**What is being twisted.** Each layer is modelled as a rigid, flat, infinite honeycomb of identical atoms with lattice constant $a$. The two layers lie in parallel planes. At the start every atom of layer 2 is directly above an atom of layer 1, and layer 2 is then turned counterclockwise by an angle $\theta$ about a normal axis through an atom. The bilayer is called *commensurate* if some nonzero translation parallel to the planes maps it onto itself. Its *period* $L$ is the length of the shortest such translation, and its *cell* is a primitive cell of the group of these translations. The results below hold under these premises: equal lattice constants, no strain, and no displacement of atoms from their honeycomb sites.

**The coordinates.** Represent the point $(X,Y)$ by the complex number $(X+iY)/a$. Lengths are then in units of $a$, and the twist is multiplication by $e^{i\theta}$. Take the primitive vectors $1$ and $\omega=e^{i\pi/3}$, which enclose an angle of $\pi/3$. From $\omega=\tfrac12+\tfrac{i\sqrt3}{2}$ follow

$$\omega^2=\omega-1,\qquad \bar\omega=1-\omega,\qquad \omega^3=-1,\qquad (1+\omega)(2-\omega)=3. \tag{1}$$

The triangular lattice is the set $\Lambda$ of all $p+q\omega$ with integers $p,q$. By (1), sums, products and complex conjugates of elements of $\Lambda$ lie in $\Lambda$, and

$$|p+q\omega|^2=p^2+pq+q^2. \tag{2}$$

This is an integer, so the shortest nonzero elements have length 1.

In layer 1 the A atoms occupy $\Lambda$ and the B atoms occupy $\delta+\Lambda$, with $\delta=(1+\omega)/3$. The points $2\delta+\Lambda$ are the empty hexagon centres. A translation that preserves the layer must carry the atom at the origin onto an atom, so it lies in $\Lambda$ or in $\delta+\Lambda$. The second kind would carry B atoms onto hexagon centres and is excluded. The translation group of layer 1 is therefore $\Lambda$, with two atoms per cell, and that of layer 2 is $e^{i\theta}\Lambda$.

**What has to coincide.** A translation parallel to the planes cannot exchange the layers, so it preserves the bilayer if and only if it preserves each layer. The translation group of the bilayer is the coincidence lattice

$$C=\Lambda\cap e^{i\theta}\Lambda. \tag{3}$$

This is a condition on translation vectors. Sliding a layer sideways does not change its translation group, so $C$ is independent of where the twist axis is placed. Moreover, multiplication by $\omega$ maps both lattices onto themselves, so with $x$ the independent vector $\omega x$ also belongs to $C$. The bilayer thus has either a two-dimensional lattice of translations or no nonzero translation at all.

**Which angles need to be examined.** Since $\omega\Lambda=\Lambda$, replacing $\theta$ by $\theta+\pi/3$ leaves $C$ unchanged. At $\theta=0$ one has $C=\Lambda$ and a cell of four atoms. It remains to treat $0<\theta<\pi/3$, and this range is understood from here on.

**Where the two integers come from.** Suppose that $C$ contains a nonzero $x$. Then $x=e^{i\theta}y$ with $x$ and $y$ both in $\Lambda$, and

$$e^{i\theta}=\frac{x\bar y}{|y|^2}=P+Q\omega$$

with rational $P$ and $Q$, because the numerator lies in $\Lambda$ and the denominator is an integer. Hence $\cos\theta=P+Q/2$ and $\sin\theta=\sqrt3\,Q/2$. The half-angle formula shows that

$$\tau\equiv\sqrt3\tan\frac\theta2=\frac{\sqrt3\sin\theta}{1+\cos\theta}=\frac{3Q}{2+2P+Q}$$

is rational. In the chosen range $0<\tau<1$, so $2\tau/(1-\tau)$ is a positive rational number. Write it in lowest terms as $r/m$. This defines a unique pair of coprime positive integers $m,r$, and solving for $\tau$ gives

$$\tan\frac\theta2=\frac{r}{\sqrt3\,(2m+r)}. \tag{4}$$

Introduce

$$D=3m^2+3mr+r^2,\qquad 3(2m+r)^2+r^2=4D.$$

With $t=\tan(\theta/2)$, the identities $\cos\theta=(1-t^2)/(1+t^2)$ and $\sin^2(\theta/2)=t^2/(1+t^2)$ turn (4) into

$$\cos\theta=\frac{3(2m+r)^2-r^2}{4D}=\frac{3m^2+3mr+r^2/2}{3m^2+3mr+r^2},\qquad \sin\frac\theta2=\frac{r}{2\sqrt D}. \tag{5}$$

Every commensurate angle in the range therefore appears in (5), for one coprime pair.

**Why every pair gives a commensurate angle.** For the converse, take any coprime positive $m,r$ and form the lattice vectors

$$z=m+(m+r)\omega,\qquad w=(m+r)+m\omega. \tag{6}$$

By (2), both have squared length $m^2+m(m+r)+(m+r)^2=D$. Factoring out $e^{i\pi/6}$, the direction that bisects the primitive vectors, gives

$$z=e^{i\pi/6}\,\frac{\sqrt3\,(2m+r)+ir}{2},\qquad w=e^{i\pi/6}\,\frac{\sqrt3\,(2m+r)-ir}{2}.$$

Comparison with (4) shows that $z$ and $w$ have the polar angles $\pi/6+\theta/2$ and $\pi/6-\theta/2$. Thus $z=e^{i\theta}w$: the twist carries the lattice vector $w$ onto the lattice vector $z$, and $z$ belongs to $C$. Condition (5) is sufficient as well as necessary.

**A common vector need not be a primitive one.** The vector $z$ proves periodicity, but the size of the cell requires all of $C$. The following criterion supplies it. Let $z_0,w_0$ be elements of $\Lambda$ with $z_0=e^{i\theta}w_0$, and suppose that there are $\alpha,\beta$ in $\Lambda$ with

$$\alpha z_0+\beta w_0=1. \tag{7}$$

Then $C=z_0\Lambda$.

To prove it, note first that for any $\lambda$ in $\Lambda$ the vector $z_0\lambda=e^{i\theta}w_0\lambda$ lies in both lattices, so $z_0\Lambda$ is contained in $C$. Conversely, let $x=e^{i\theta}y$ with $x,y$ in $\Lambda$. Then $xw_0=yz_0$, and multiplying (7) by $x$ gives

$$x=\alpha xz_0+\beta xw_0=z_0(\alpha x+\beta y),$$

which lies in $z_0\Lambda$.

To establish (7) it is enough to obtain two coprime ordinary integers as combinations of $z_0$ and $w_0$ with coefficients in $\Lambda$. By Bézout's identity, an integer combination of those two integers equals 1.

**The case in which 3 does not divide $r$.** From (6) and (1),

$$z-w=r\omega^2,\qquad z-\omega w=m(2-\omega).$$

Multiply the first relation by $-\omega$ and the second by $1+\omega$:

$$r=-\omega\,(z-w),\qquad 3m=(1+\omega)(z-\omega w).$$

The integer $r$ shares no factor with $m$, and in this case none with 3, so $r$ and $3m$ are coprime. The criterion is met by $z_0=z$ and $w_0=w$, and

$$|z_0|^2=3m^2+3mr+r^2,\qquad |z_0-w_0|^2=r^2. \tag{8}$$

**The case in which 3 divides $r$.** Put $r=3s$. Then $z=m(1+\omega)+3s\omega$ and $w=m(1+\omega)+3s$. Because $3=(1+\omega)(2-\omega)$, both contain the factor $1+\omega$, whose squared length is 3. Dividing it out, and using $\omega(2-\omega)=1+\omega$, leaves the lattice vectors

$$z_0=\frac{z}{1+\omega}=m+s(1+\omega),\qquad w_0=\frac{w}{1+\omega}=m+s(2-\omega).$$

Their ratio is still $e^{i\theta}$. They satisfy $z_0-w_0=s(2\omega-1)=i\sqrt3\,s$ and $z_0-\omega w_0=m(1-\omega)$, from which

$$r=(1-2\omega)(z_0-w_0),\qquad m=\omega\,(z_0-\omega w_0).$$

Since $m$ and $r$ are coprime, the criterion is met and no further factor can be removed. By (2), $|z_0|^2=(m+s)^2+(m+s)s+s^2=m^2+3ms+3s^2$, so

$$|z_0|^2=m^2+mr+\frac{r^2}{3},\qquad |z_0-w_0|^2=\frac{r^2}{3}. \tag{9}$$

**Counting the atoms.** In both cases $C=z_0\Lambda$ is a triangular lattice with primitive vectors $z_0$ and $\omega z_0$. Multiplication by $z_0$ scales lengths by $|z_0|$ and areas by $\Sigma=|z_0|^2$. The period is therefore $L=a\sqrt\Sigma$, and the cell covers $\Sigma$ primitive cells of each layer. Two layers with two atoms per primitive cell give

$$N=4\Sigma=\begin{cases}4\,(3m^2+3mr+r^2), & 3\nmid r,\\ 4\,(m^2+mr+r^2/3), & 3\mid r.\end{cases} \tag{10}$$

Both expressions increase with $m$ and with $r$. The smallest cell at a nontrivial twist is thus reached at $(m,r)=(1,1)$ in the first case and at $(1,3)$ in the second, and both have $\Sigma=7$.

**What the moiré length measures.** A point $x$ has the coordinate $x$ relative to the axes of layer 1 and the coordinate $e^{-i\theta}x$ relative to the axes of layer 2. The difference

$$d(x)=(1-e^{-i\theta})\,x,$$

taken modulo $\Lambda$, describes the local offset between the layers. Define the moiré lattice $M$ as the set of points at which this offset is the same as on the twist axis, that is, at which $d(x)$ lies in $\Lambda$. Since $|1-e^{-i\theta}|=2\sin(\theta/2)$, this lattice and its lattice constant are

$$M=\frac{\Lambda}{1-e^{-i\theta}},\qquad L_M=\frac{a}{2\sin(\theta/2)}. \tag{11}$$

Commensurability was not used here, so $M$ exists at every angle in the range. At a point of $M$ the two layers have the same position within their respective cells, but that common position need not be a lattice point. If $x$ lies in $\Lambda$ as well as in $M$, then $e^{-i\theta}x=x-d(x)$ lies in $\Lambda$ and $x$ belongs to $C$. Conversely, each $x$ in $C$ has $d(x)$ in $\Lambda$. Hence $C=M\cap\Lambda$.

**When the moiré length is the period.** At a commensurate angle, $1-e^{-i\theta}=(z_0-w_0)/z_0$. Substitution in (11) gives $C=(z_0-w_0)M$, so the cell contains $|z_0-w_0|^2$ moiré cells. Equations (8) and (9) then yield

$$\frac{L}{L_M}=\begin{cases}r, & 3\nmid r,\\ r/\sqrt3, & 3\mid r.\end{cases} \tag{12}$$

In the second case $r\ge3$, so the ratio is at least $\sqrt3$. In the first it equals 1 if and only if $r=1$. The period therefore equals the moiré length (11) only for $r=1$, where

$$\cos\theta=\frac{3m^2+3m+1/2}{3m^2+3m+1},\qquad N=4\,(3m^2+3m+1).$$

For any other $r$, a count of atoms based on the area of one moiré cell falls short of (10) by the factor $r^2$ or $r^2/3$.

**How the two cases are paired.** Let $\theta'=\pi/3-\theta$. The subtraction formula for the tangent, applied to (4), gives

$$\tan\frac{\theta'}{2}=\frac{1/\sqrt3-t}{1+t/\sqrt3}=\frac{3m}{\sqrt3\,(2r+3m)}.$$

This is (4) with $(m,r)$ replaced by $(r,3m)$. If 3 does not divide $r$, the new pair is coprime and belongs to the second case. Its value of $\Sigma$ is $r^2+3mr+3m^2$, the same as for $\theta$. If 3 divides $r$, the new pair reduces to $(r/3,m)$, which belongs to the first case. The two lines of (10) thus describe angles that are mirror images about $\pi/6$ and have cells of equal size.

Because $\omega\Lambda=\Lambda$, the axes of layer 2 could also be chosen at the angle $\theta-\pi/3$. That choice defines a moiré length $a/[2\sin(\theta'/2)]$, which exceeds (11) when $\theta>\pi/6$. To compare this length with the period, use (12) with the integers that belong to $\theta'$.

**Equal cells need not mean equal structures.** Call two atoms *eclipsed* if one lies directly above the other. Their number depends on the position of the axis, which by the premises passes through an atom of each layer.

By (1), $\delta=1/(2-\omega)$, and therefore $\delta(p+q\omega)=(p+2q)\delta-q$. The finer lattice $\delta\Lambda$ thus consists of the A sites, B sites and hexagon centres, according to whether $p-q$ is congruent to 0, 1 or 2 modulo 3. The finer lattices of the two layers have the intersection $\delta C$, which has three points per cell: $0$, $\delta z_0$ and $2\delta z_0$. Relative to the axes of layer 2 these points are $0$, $\delta w_0$ and $2\delta w_0$.

If 3 does not divide $r$, the values of $p-q$ for $z_0$ and $w_0$ are $-r$ and $r$, which are nonzero and opposite modulo 3. At both points other than the origin, a B atom then faces a hexagon centre, and the cell has one eclipsed pair. If 3 divides $r$, the values are $m$ and $m+3s$, which are nonzero and equal modulo 3. One of the two points then has B above B and the other has two hexagon centres, so the cell has two eclipsed pairs.

**The angles in between.** By (4), $\theta$ is a continuous, increasing function of $r/m$ that maps the positive real numbers onto the whole range. The commensurate angles, being the images of the rationals, are countable and dense. Equation (10) gives $\Sigma\ge m^2+r^2/3$, so finitely many of them have a cell below any given size. Along a sequence of distinct commensurate angles that converges inside the range, $L$ consequently grows without bound, while $L_M$ tends to a finite limit.

The twist angle $\theta$ runs along the horizontal axis of the figure, which compares the moiré lengths for $\theta$ and for $\theta'=\pi/3-\theta$ (curves) with the period $L$ at every commensurate angle whose period is below 10 lattice constants (points). The points of the first case, $3\nmid r$, and of the second, $3\mid r$, are mirror images about $\theta=\pi/6$. Those with $r=1$ lie on the curve (11) and their mirror images on the curve for $\theta'$, while all others lie above both curves.

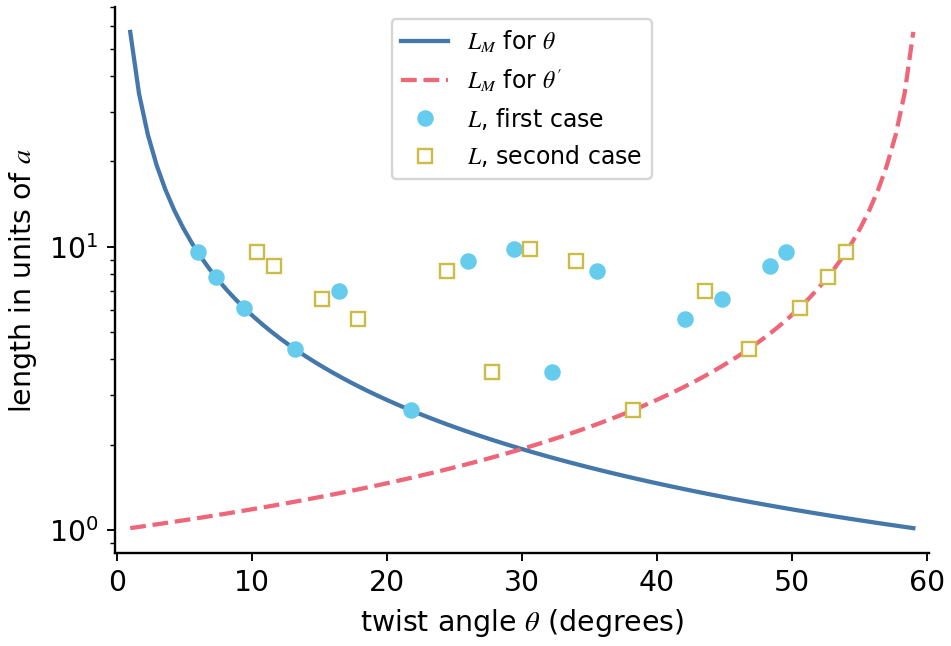

At every angle with irrational $\tau$ the bilayer has no translational symmetry. One such angle is $\theta=\pi/6$, where $\tau=2\sqrt3-3$. Another is the angle with $\cos\theta=3/5$, where $\tau=\sqrt3/2$, which shows that a rational cosine is not sufficient for commensurability.

**Numerical illustration: the smallest twisted graphene cell.** Model bilayer graphene by the rigid honeycombs above, with an assumed lattice constant of 0.25 nm; the lengths that follow are those of this model. For $m=r=1$, equation (5) gives $\cos\theta=13/14$, or a twist of 21.79°.

The twist carries $w=2+\omega$ onto $z=1+2\omega$. Since 3 does not divide $r$, the primitive vectors of the bilayer are $z=1+2\omega$ and $\omega z=-2+3\omega$. Their Cartesian components are (0.500, 0.433) nm and (−0.125, 0.650) nm.

The cell size can be confirmed directly. Here $e^{-i\theta}=w/z=(8-3\omega)/7$, so

$$e^{-i\theta}(p+q\omega)=\frac{(8p+3q)+(5q-3p)\,\omega}{7}.$$

Because $8p+3q=(p+3q)+7p$ and $5q-3p=-3(p+3q)+14q$, the result lies in $\Lambda$ if and only if 7 divides $p+3q$. One lattice vector in seven is therefore common to both layers, in agreement with (10).

The cell has an area $\sqrt3\,\Sigma a^2/2$ of 0.379 nm² and holds 14 atoms in each layer, 28 in all, of which one pair is eclipsed. Its period $L=a\sqrt7$ is 0.661 nm. The moiré length $a/[2\sin(\theta/2)]$ is also 0.661 nm, as (12) requires for $r=1$.